# Moving the Mott threshold of a doped semiconductor

## The question

A model layer of antimony-doped germanium contains $N_D$ = 2.0 × 10¹⁷ donors per cm³, each of which supplies one electron. Above a critical density $n_c$ the electrons screen the donors so strongly that no electron can be bound, and the layer is a metal. In which direction, and by how much, does the threshold move under each of these changes, made one at a time?

1. The dielectric constant rises by 10%.
2. The effective mass rises by 10%.
3. Strain lowers one conduction valley by 5 meV relative to the others.
4. The temperature rises from zero to 4 K, or to 20 K.
5. Acceptors compensate 25% of the donors.

## Premises

We use SI units, with $e>0$ the elementary charge. All results hold under the following premises.

- The host is a continuum with relative dielectric constant $\varepsilon$ = 16.2, the compiled static value for Ge at 300 K (Ioffe Institute). The model uses this value at every temperature.
- The conduction band has $g$ equivalent valleys, each isotropic, parabolic and twofold spin-degenerate. We assume $g$ = 4 and an effective mass $m^*$ of 0.3 electron masses. Numbers that rest on these two assumptions belong to the model and not to real Ge:Sb.
- One donor is treated as a point charge $+e$ whose potential does not couple the valleys. The other ions form a uniform background.
- The electrons form an ideal Fermi gas of density $n$ that responds linearly and locally to the electrostatic potential. This is Thomas–Fermi screening.
- With all electrons placed in the gas, the layer counts as metallic if the screened donor has no bound state. The density at which that state disappears defines $n_c$.
- Unless a change says otherwise, the temperature is zero, the valleys are degenerate and $n=N_D$.

The units of length and energy are the effective Bohr radius and the effective Rydberg energy,

$$a=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{2m^*a^2}.$$

In the model $a$ = 2.86 nm and $E^*$ = 15.6 meV.

## The criterion

### Screening

A potential $\phi$ lowers the energy of an electron by $e\phi$ and so adds the density $e\phi\,\partial n/\partial\mu$, where $\mu$ is the chemical potential. With this extra charge, Poisson's equation away from the donor reads $\nabla^2\phi=k_{TF}^2\phi$. The solution that decays at large distance and matches the point charge gives the electron the Yukawa potential energy

$$V(r)=-\frac{e^2}{4\pi\varepsilon\varepsilon_0}\frac{e^{-k_{TF}r}}{r},\qquad k_{TF}^2=\frac{e^2}{\varepsilon\varepsilon_0}\frac{\partial n}{\partial\mu}.\tag{1}$$

A valley $i$ filled to the Fermi wavenumber $k_i$ holds the density $k_i^3/(3\pi^2)$ and contributes $m^*k_i/(\pi^2\hbar^2)$ to $\partial n/\partial\mu$. Summing over valleys gives

$$n=\frac{1}{3\pi^2}\sum_i k_i^3,\qquad k_{TF}^2=\frac{4}{\pi a}\sum_i k_i.\tag{2}$$

For $g$ equally filled valleys this becomes

$$k_{TF}^2=\frac{4g^{2/3}}{a}\left(\frac{3n}{\pi}\right)^{1/3}.\tag{3}$$

### Loss of the bound state

The centrifugal energy is positive, so the last state to remain bound is spherically symmetric. Write it as $\psi=u/r$ with $u(0)=0$, and set $\rho=k_{TF}r$ and $x=k_{TF}a$. Up to a positive factor, its energy measured from the band edge is

$$\int_0^\infty u'^2\,d\rho-\frac{2}{x}\int_0^\infty\frac{e^{-\rho}}{\rho}u^2\,d\rho .$$

By the variational principle, a bound state exists if some $u$ makes this negative. That happens for $x<x_c$, where

$$x_c=\sup_u Q[u],\qquad Q[u]=\frac{2\int_0^\infty e^{-\rho}u^2\,d\rho/\rho}{\int_0^\infty u'^2\,d\rho}.$$

Each trial function gives a lower bound on $x_c$. The hydrogen-like choice $u=\rho e^{-b\rho}$ gives $Q=8b/(1+2b)^2$, whose maximum is 1 at $b=1/2$. This yields the estimate $k_{TF}a=1$.

Functions that tend to a constant are admissible too, because cutting them off linearly over a length $L$ adds a term proportional to $1/L$ to the denominator. Take $u=\sum_{p=1}^{M}c_p(1-e^{-p\rho})$. The numerator and denominator of $Q$ become quadratic forms with the matrices

$$B_{pq}=2\ln\frac{(1+p)(1+q)}{1+p+q},\qquad A_{pq}=\frac{pq}{p+q}.$$

The best $Q$ is the largest eigenvalue $x$ of $B\mathbf c=xA\mathbf c$. For $M=1,2,4,6$ it is 1.1507, 1.1905, 1.1906 and 1.1906. We take the last value as $x_c$.

### The critical density

Setting $k_{TF}a=x_c$ in Eq. (2) gives the threshold condition

$$\sum_i k_ia=C,\qquad C=\frac{\pi x_c^2}{4},\tag{4}$$

with $C$ = 1.113. For degenerate valleys $k_ia=C/g$, which gives the Mott criterion

$$n_c^{1/3}a=\left(\frac{\pi}{3}\right)^{1/3}\frac{x_c^2}{4g^{2/3}},\qquad n_c\propto\frac{m^{*3}}{\varepsilon^3g^2}.\tag{5}$$

For a single valley the product $n_c^{1/3}a$ is 0.254 with the estimate $x_c=1$, and 0.360 with the computed $x_c$. For the four valleys of the model it is 0.143.

The reference threshold is therefore $n_{c0}$ = 1.25 × 10¹⁷ cm⁻³. The Fermi energy at that density is $E_{F0}=(C/g)^2E^*$ = 1.20 meV. The unchanged layer has $N_D/n_{c0}$ = 1.60 and is metallic.

By Eq. (3), $k_{TF}a$ grows as $n^{1/6}$. A change that multiplies $k_{TF}a$ by the same factor at every density thus divides $n_c$ by the sixth power of that factor.

## Change 1: a larger dielectric constant

**Reasoning.** Two effects compete. The orbit grows, since $a\propto\varepsilon$. The screening length $1/k_{TF}$ also grows, but as $\varepsilon^{1/2}$ by Eq. (1). The orbit grows faster, so at fixed density $k_{TF}a\propto\varepsilon^{1/2}$ increases. Fewer electrons suffice to remove the bound state, and $n_c$ falls.

**Calculation.** At fixed density $k_{TF}a$ rises by 4.88%. Equation (5) multiplies $n_c$ by 0.751, a fall of 24.9%, to 9.38 × 10¹⁶ cm⁻³. The layer moves further into the metallic range.

## Change 2: a heavier electron

**Reasoning.** A larger mass raises the density of states and strengthens screening, with $k_{TF}\propto m^{*1/2}$ at fixed density. It also shrinks the orbit, with $a\propto1/m^*$. The orbit again changes faster, so $k_{TF}a\propto m^{*-1/2}$ decreases and $n_c$ rises.

**Calculation.** Equation (5) multiplies $n_c$ by 1.33, a rise of 33.1%, to 1.66 × 10¹⁷ cm⁻³. The layer remains metallic. For small changes of both parameters,

$$\frac{\delta n_c}{n_c}=3\frac{\delta m^*}{m^*}-3\frac{\delta\varepsilon}{\varepsilon}.$$

Equal fractional increases of mass and dielectric constant cancel, because they leave $a$ unchanged.

## Change 3: strain splits the valleys

We take the strain to shift the valley edges rigidly, leaving $m^*$ and $\varepsilon$ as they are. Each valley then has the same bound-state problem, measured from its own edge, and Eq. (4) still applies.

**Reasoning.** Equation (4) fixes the sum of the Fermi wavenumbers at threshold, while the density is proportional to the sum of their cubes. The cube is convex for positive arguments, so at a fixed sum the density is smallest when all $k_i$ are equal. A splitting of either sign therefore raises $n_c$. Since the unstrained state is a minimum, the rise starts at second order in the splitting. It stops once the upper valleys are empty at threshold.

**Calculation.** Let one valley lie an energy $\Delta$ below the other three. Write $y_1$ for its value of $k_ia$ and $y_2$ for that of each upper valley. The common chemical potential and Eq. (4) require

$$y_1^2-y_2^2=\frac{\Delta}{E^*},\qquad y_1+3y_2=C.$$

The upper valleys empty when $y_2=0$, at the splitting $\Delta_s=C^2E^*$ = 19.3 meV. For $0\le\Delta\le\Delta_s$ the solution is

$$y_1=\frac{C}{8}(3w-1),\qquad y_2=\frac{C}{8}(3-w),\qquad w=\sqrt{1+\frac{8\Delta}{\Delta_s}}.$$

Dividing $y_1^3+3y_2^3$ by its unstrained value $C^3/16$ gives

$$\frac{n_c}{n_{c0}}=1+\frac34(w-1)^2(w+2).\tag{6}$$

For small splitting this is $1+36(\Delta/\Delta_s)^2$, which confirms the quadratic onset. At $\Delta=\Delta_s$ we have $w=3$ and the ratio is 16, as Eq. (5) requires when $g$ drops from 4 to 1.

For $\Delta$ = 5 meV the ratio is 2.60, and $n_c$ becomes 3.24 × 10¹⁷ cm⁻³. This exceeds $N_D$. The bound state returns, and the layer ceases to be metallic although its doping has not changed.

With the opposite sign of splitting, one valley rises above the other three. It empties when the lower three have $k_ia=C/3$, at a splitting of $\Delta_s/9$ = 2.14 meV. The ratio then saturates at $16/9$, so the two signs of strain move $n_c$ in the same direction but have different limits.

The splitting $\Delta$ runs through both signs in the figure, which shows $n_c$ at zero temperature and fixed $m^*$ and $\varepsilon$, with $\Delta<0$ meaning that one valley is raised. The threshold follows the quadratic form only near its minimum, and it levels off at $16n_{c0}/9$ below $-\Delta_s/9$ and at $16n_{c0}$ above $\Delta_s$. Where the full result lies above $N_D$ = 2.0 × 10¹⁷ cm⁻³ the donor has a bound state, which for a lowered valley happens beyond $\Delta$ = 2.87 meV.

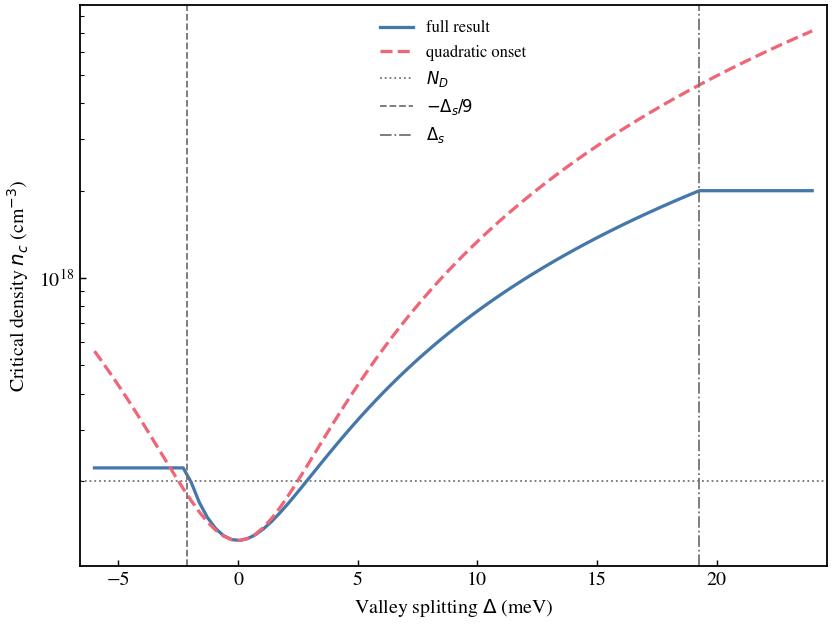

## Change 4: a finite temperature

At $T>0$ we keep the definition of $n_c$ as the gas density at which the bound level disappears, whatever the thermal occupation of that level would be.

**Reasoning.** The derivative $\partial n/\partial\mu$ is the density of states averaged over a window of order $k_BT$ around $\mu$. Above the band edge the density of states grows as $\sqrt E$, which is concave, so at low temperature the average lies below the central value. In addition, $\mu$ must sink to keep $n$ fixed, because the window contains more states above $\mu$ than below it. Both effects weaken screening, so $n_c$ rises.

**Calculation.** Measure $\mu$ from the band edge, set $t=k_BT/E_{F0}$ and $\eta=\mu/k_BT$, and define the Fermi–Dirac integrals

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{z^j\,dz}{e^{z-\eta}+1},$$

which obey $F_{1/2}'=F_{-1/2}$. The density of states is $\tfrac32n_{c0}E^{1/2}/E_{F0}^{3/2}$, so the density is $n=\tfrac34\sqrt\pi\,n_{c0}t^{3/2}F_{1/2}(\eta)$.

Neither $a$ nor $x_c$ has changed. By Eq. (1), $\partial n/\partial\mu$ at threshold must therefore keep its zero-temperature value $3n_{c0}/(2E_{F0})$. This gives

$$\frac{\sqrt\pi}{2}t^{1/2}F_{-1/2}(\eta)=1,\qquad\frac{n_c}{n_{c0}}=\frac{3\sqrt\pi}{4}t^{3/2}F_{1/2}(\eta).\tag{7}$$

The first equation fixes $\eta$, and the second then gives $n_c$. For $t\ll1$ we use the Sommerfeld expansion,

$$F_j(\eta)\simeq\frac{\eta^{j+1}}{\Gamma(j+2)}\left[1+\frac{\pi^2j(j+1)}{6\eta^2}\right].$$

It turns the first equation into $t\eta\simeq1+\pi^2t^2/12$ and the second into

$$\frac{n_c}{n_{c0}}\simeq1+\frac{\pi^2}{4}t^2.$$

For $t\gg1$ both integrals approach $e^\eta$, and the ratio approaches $3t/2$. The threshold thus rises quadratically at first and linearly at high temperature, on the scale $E_{F0}/k_B$ = 14.0 K.

At 4 K, $t$ = 0.286 and Eq. (7) gives a ratio of 1.22; the quadratic formula gives 1.20. The layer still has no bound level. At 20 K, $t$ = 1.43 and Eq. (7) gives 3.16. The threshold then exceeds $N_D$, and the bound level is present.

## Change 5: compensation

We take each acceptor to capture one electron and to join the uniform background of ions.

**Reasoning.** The screening in Eq. (1) comes from the electrons in the gas. Acceptors remove some of them without altering $a$, $g$ or $x_c$. The critical electron density stays the same, and more donors are needed to reach it.

**Calculation.** With an acceptor density $fN_D$, the gas has $n=(1-f)N_D$. The critical donor density is

$$N_{D,c}=\frac{n_{c0}}{1-f}.\tag{8}$$

For $f$ = 25% it rises by a factor of 1.33, to 1.66 × 10¹⁷ cm⁻³. The layer remains metallic.

## The answers together

| Change | Critical donor density (cm⁻³) | Ratio to $n_{c0}$ | Bound level in the layer |
|---|---|---|---|
| None | 1.25 × 10¹⁷ | 1 | no |
| Larger dielectric constant | 9.38 × 10¹⁶ | 0.751 | no |
| Heavier electron | 1.66 × 10¹⁷ | 1.33 | no |
| One valley lowered by 5 meV | 3.24 × 10¹⁷ | 2.60 | yes |
| Warming to 4 K | 1.52 × 10¹⁷ | 1.22 | no |
| Warming to 20 K | 3.95 × 10¹⁷ | 3.16 | yes |
| Compensation | 1.66 × 10¹⁷ | 1.33 | no |

The value of $x_c$ cancels from the ratios for dielectric constant, mass and compensation. It enters those for strain and temperature through the energy scales $\Delta_s$ and $E_{F0}$, both proportional to $x_c^4$.

Setting each ratio from Eqs. (5) to (8) equal to $N_D/n_{c0}$ gives the tolerance of the model layer. It reaches the threshold if the dielectric constant falls by 14.5%, if the mass rises by 17.0%, if one valley is lowered by 2.87 meV, if the temperature rises to 7.35 K, or if acceptors compensate 37.6% of the donors.